Dear colleague,

Two electrons shared by two coupled quantum dots have six states. When each dot offers one orbital, these states lie at four energies, $-J$, $0$, $U$ and $U+J$, where $U$ is the repulsion of two electrons on the same dot and

$$J=\sqrt{\frac{U^2}{4}+4t^2}-\frac U2$$

is the gap between the singlet ground state and the triplet, with $t$ the tunnelling amplitude. Below I derive this spectrum, the probability of finding both electrons on one dot, and the limit $J\to 4t^2/U$.

## Premises

Label the dots $i=1,2$ and the spins $\sigma=\uparrow,\downarrow$. The operator $c_{i\sigma}^\dagger$ creates an electron in the orbital of dot $i$. The orbitals are orthonormal, so with $\alpha,\beta$ standing for pairs $(i,\sigma)$,

$$\{c_\alpha,c_\beta^\dagger\}=\delta_{\alpha\beta},\qquad \{c_\alpha,c_\beta\}=0 .$$

The Hamiltonian is that of the Hubbard dimer,

$$H=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma},$$

with $t>0$ and $U>0$. Both orbitals have the same energy $\varepsilon$. With two electrons this contributes $2\varepsilon$ to every state, and I take that value as the zero of energy. There is no magnetic field, no spin–orbit coupling and no repulsion between electrons on different dots.

Four spin orbitals hold two electrons in $\binom42=6$ ways. This is half filling. Every term of $H$ conserves the number of electrons of each spin, so I can treat the sectors $S_z=1,0,-1$ separately (spin is measured in units of $\hbar$).

## One rule for all matrix elements

The anticommutators give

$$c_\alpha^\dagger c_\beta c_\gamma^\dagger
=c_\alpha^\dagger\left(\delta_{\beta\gamma}-c_\gamma^\dagger c_\beta\right)
=\delta_{\beta\gamma}c_\alpha^\dagger+c_\gamma^\dagger c_\alpha^\dagger c_\beta ,$$

and therefore

$$[c_\alpha^\dagger c_\beta,\,c_\gamma^\dagger]=\delta_{\beta\gamma}\,c_\alpha^\dagger .$$

A product $c_\alpha^\dagger c_\beta$ annihilates the vacuum $|0\rangle$. Acting on a string of creation operators, it thus replaces $c_\beta^\dagger$ by $c_\alpha^\dagger$ in its place in the string, without an extra sign. If the string lacks $c_\beta^\dagger$, the result is zero.

## The polarised states

The sector $S_z=1$ contains the single state

$$|T_+\rangle=c_{1\uparrow}^\dagger c_{2\uparrow}^\dagger|0\rangle .$$

By the rule, tunnelling turns it into $c_{2\uparrow}^\dagger c_{2\uparrow}^\dagger|0\rangle$ and $c_{1\uparrow}^\dagger c_{1\uparrow}^\dagger|0\rangle$. Both vanish, because the square of a fermionic creation operator is zero. The repulsion also gives zero, since no dot holds two electrons. Hence $H|T_+\rangle=0$. The same steps with both spins reversed give $H|T_-\rangle=0$ for $|T_-\rangle=c_{1\downarrow}^\dagger c_{2\downarrow}^\dagger|0\rangle$.

## The four states with $S_z=0$

Write the spin-up operator first in every state:

$$|i,j\rangle=c_{i\uparrow}^\dagger c_{j\downarrow}^\dagger|0\rangle .$$

The first label is the dot of the up electron and the second that of the down electron. These four states are orthonormal. Tunnelling moves one electron at a time, and the replacement rule gives

$$\begin{aligned}
H|1,2\rangle&=-t\left(|2,2\rangle+|1,1\rangle\right),\\
H|2,1\rangle&=-t\left(|1,1\rangle+|2,2\rangle\right),\\
H|1,1\rangle&=U|1,1\rangle-t\left(|2,1\rangle+|1,2\rangle\right),\\
H|2,2\rangle&=U|2,2\rangle-t\left(|1,2\rangle+|2,1\rangle\right).
\end{aligned}$$

The Hamiltonian is unchanged when the dots exchange labels. That exchange swaps $|1,2\rangle$ with $|2,1\rangle$ and $|1,1\rangle$ with $|2,2\rangle$. I therefore form the combinations

$$|T_0\rangle=\frac{|1,2\rangle-|2,1\rangle}{\sqrt2},\qquad
|s\rangle=\frac{|1,2\rangle+|2,1\rangle}{\sqrt2},\qquad
|d_\pm\rangle=\frac{|1,1\rangle\pm|2,2\rangle}{\sqrt2}.$$

Here $|s\rangle$ and $|d_+\rangle$ are even under exchange of the dots, while $|T_0\rangle$ and $|d_-\rangle$ are odd.

The minus sign in $|T_0\rangle$ belongs to the triplet because of my operator ordering. To see this, apply the lowering operator $S_-=\sum_i c_{i\downarrow}^\dagger c_{i\uparrow}$ to $|T_+\rangle$:

$$S_-|T_+\rangle=c_{1\downarrow}^\dagger c_{2\uparrow}^\dagger|0\rangle+c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger|0\rangle=-|2,1\rangle+|1,2\rangle=\sqrt2\,|T_0\rangle .$$

The state $|T_+\rangle$ has $S_z=1$ and is annihilated by $S_+=S_-^\dagger$. From $\mathbf S^2=S_-S_++S_z^2+S_z$ it has $\mathbf S^2=2$, which means total spin 1. Lowering preserves the total spin, so $|T_0\rangle$ is the middle member of that triplet.

For the other three states, the raising operator gives

$$S_+|s\rangle=\frac{c_{1\uparrow}^\dagger c_{2\uparrow}^\dagger+c_{2\uparrow}^\dagger c_{1\uparrow}^\dagger}{\sqrt2}|0\rangle=0,\qquad S_+|d_\pm\rangle=0 .$$

The second equation holds because raising the down electron on a doubly occupied dot produces the square of a creation operator. With $S_z=0$ as well, these three states have $\mathbf S^2=0$ and are singlets.

## Diagonalisation

Adding and subtracting the four actions of $H$ gives

$$H|T_0\rangle=0,\qquad H|d_-\rangle=U|d_-\rangle,$$

$$H|s\rangle=-2t\,|d_+\rangle,\qquad H|d_+\rangle=-2t\,|s\rangle+U|d_+\rangle .$$

Two eigenstates are thus found at once. In $|T_0\rangle$ the tunnelling paths cancel, as they do in $|d_-\rangle$. In the even singlets they add, which is where the factor 2 comes from. In the basis $(|s\rangle,|d_+\rangle)$ there remains the matrix

$$\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},$$

whose eigenvalues satisfy

$$E(E-U)-4t^2=0,\qquad E_\pm=\frac U2\pm\sqrt{\frac{U^2}{4}+4t^2}.$$

Comparison with the definition of $J$ shows $E_-=-J$. The two roots add up to $U$, so $E_+=U+J$. The full spectrum is

| State | Total spin | Exchange of dots | Energy | Number of states |
|---|---|---|---|---|
| lower even singlet | 0 | even | $-J$ | 1 |
| triplet $T_+,T_0,T_-$ | 1 | odd | $0$ | 3 |
| odd ionic singlet $d_-$ | 0 | odd | $U$ | 1 |
| upper even singlet | 0 | even | $U+J$ | 1 |

Since $t>0$, the square root exceeds $U/2$ and $J$ is positive. The ground state is therefore the lower even singlet, it is not degenerate, and the triplet lies $J$ above it.

If you know two of the three parameters, the third follows. Inserting $E=-J$ into the quadratic equation gives

$$J(J+U)=4t^2,\qquad t=\tfrac12\sqrt{J(J+U)} .$$

The distance from the triplet to the odd ionic singlet is $U$, so these two level spacings determine $t$.

## Both electrons on one dot

Write the ground state as

$$|g\rangle=\cos\theta\,|s\rangle+\sin\theta\,|d_+\rangle .$$

The $|s\rangle$ component of $H|g\rangle=-J|g\rangle$ reads $-2t\sin\theta=-J\cos\theta$, hence $\tan\theta=J/(2t)$. Let $D$ be the double occupancy summed over the dots,

$$D=\langle g|\,n_{1\uparrow}n_{1\downarrow}+n_{2\uparrow}n_{2\downarrow}\,|g\rangle .$$

The operator in this expression has the value 0 in $|s\rangle$ and 1 in $|d_+\rangle$. With two electrons present, $D$ is thus the probability of finding both on the same dot, whichever dot it is:

$$D=\sin^2\theta=\frac{J^2}{J^2+4t^2}.$$

To simplify this, define $R=\sqrt{U^2+16t^2}$, so that $2J=R-U$. Replacing $4t^2$ by $J(J+U)$ turns the denominator into $J(2J+U)=JR$. Therefore

$$D=\frac JR=\frac12\left(1-\frac{U}{\sqrt{U^2+16t^2}}\right).$$

By symmetry each dot carries half of this value.

The Hellmann–Feynman theorem gives a second route. For a normalised, non-degenerate eigenstate that depends smoothly on $U$, the derivative of the energy equals the expectation value of $\partial H/\partial U$. Here $\partial H/\partial U$ is the operator whose mean defines $D$, so

$$D=\frac{\partial E_-}{\partial U}=\frac12-\frac{U/4}{\sqrt{U^2/4+4t^2}}=\frac12\left(1-\frac{U}{\sqrt{U^2+16t^2}}\right),$$

in agreement with the state vector.

The tunnelling energy follows from the same amplitudes. The matrix element between $|s\rangle$ and $|d_+\rangle$ is $-2t$, and it enters twice:

$$K=-4t\sin\theta\cos\theta=-4t\,\frac{2tJ}{J^2+4t^2}=-\frac{8t^2}{R}.$$

The repulsion costs $UD$, and the two parts add up to the ground-state energy:

$$UD+K=\frac U2-\frac{U^2+16t^2}{2R}=\frac{U-R}{2}=-J .$$

## Weak and strong repulsion

As $U\to0$, the results become $J\to2t$ and $D\to\frac12$. This is the state with both electrons in the bonding orbital. With $b_\sigma^\dagger=(c_{1\sigma}^\dagger+c_{2\sigma}^\dagger)/\sqrt2$,

$$b_\uparrow^\dagger b_\downarrow^\dagger|0\rangle=\tfrac12\left(|1,1\rangle+|1,2\rangle+|2,1\rangle+|2,2\rangle\right)=\frac{|s\rangle+|d_+\rangle}{\sqrt2}.$$

Each electron contributes $-t$, and the two configurations have equal weight.

For the opposite limit, rewrite $J(J+U)=4t^2$ as

$$J=\frac{4t^2}{U+J}.$$

Because $J>0$, the gap is smaller than $4t^2/U$. Dividing that estimate by $J$ gives its relative excess without further approximation:

$$\frac{4t^2/U}{J}-1=\frac JU<\frac{4t^2}{U^2}.$$

The right-hand side vanishes when $U/t\to\infty$. This proves

$$J\to\frac{4t^2}{U}\qquad (U\gg t),$$

in the sense that the ratio of the two sides tends to 1. In the same limit $R/U\to1$, so $D=J/R$ approaches $4t^2/U^2$. The energy balance then has a simple form: tunnelling contributes $-8t^2/U$, repulsion takes back $4t^2/U$, and the difference is the gap.

The exact gap $J$ lies below the strong-repulsion formula $4t^2/U$ throughout, but the two curves draw together as $U/t$ grows. Both are plotted in units of $t$ against $U/t$, on logarithmic axes. Towards weak repulsion the exact gap levels off at $2t$, while the formula keeps rising.

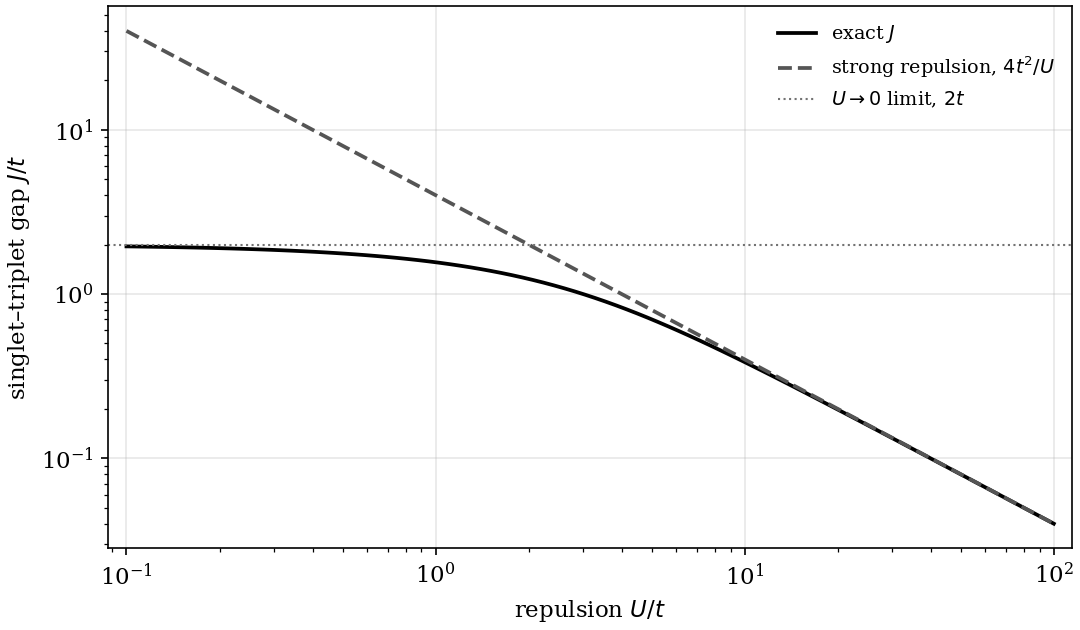

## Numbers for a model double dot

Take a model pair of gate-defined dots in a semiconductor layer that satisfies the premises above. I assume a repulsion $U$ of 4 meV and a tunnelling amplitude $t$ of 0.2 meV. The results belong to this model.

The singlet–triplet gap is

$$J=\sqrt{\frac{U^2}{4}+4t^2}-\frac U2,$$

which gives 0.03961 meV. The strong-repulsion formula $4t^2/U$ gives 0.04000 meV. Its relative excess, $J/U$, is 0.990 %.

Relative to the triplet, the four levels are therefore at −0.03961 meV, 0, 4 meV and 4.0396 meV.

The probability of finding both electrons on one dot is $D=J/R$, or 0.971 %. Tunnelling contributes −0.0784 meV to the ground-state energy and repulsion contributes 0.0388 meV. Their sum is $-J$.

The gap also sets the temperature at which the singlet ground state and the whole triplet are equally probable. In thermal equilibrium with two electrons on the pair, the Boltzmann weight of the ground state is $e^{J/k_BT}$ and that of the three triplet states together is 3. The weights are equal at

$$T_*=\frac{J}{k_B\ln3},$$

which is 0.418 K for this model. Below $T_*$ the singlet ground state is more probable than the whole triplet; above it the triplet is more probable.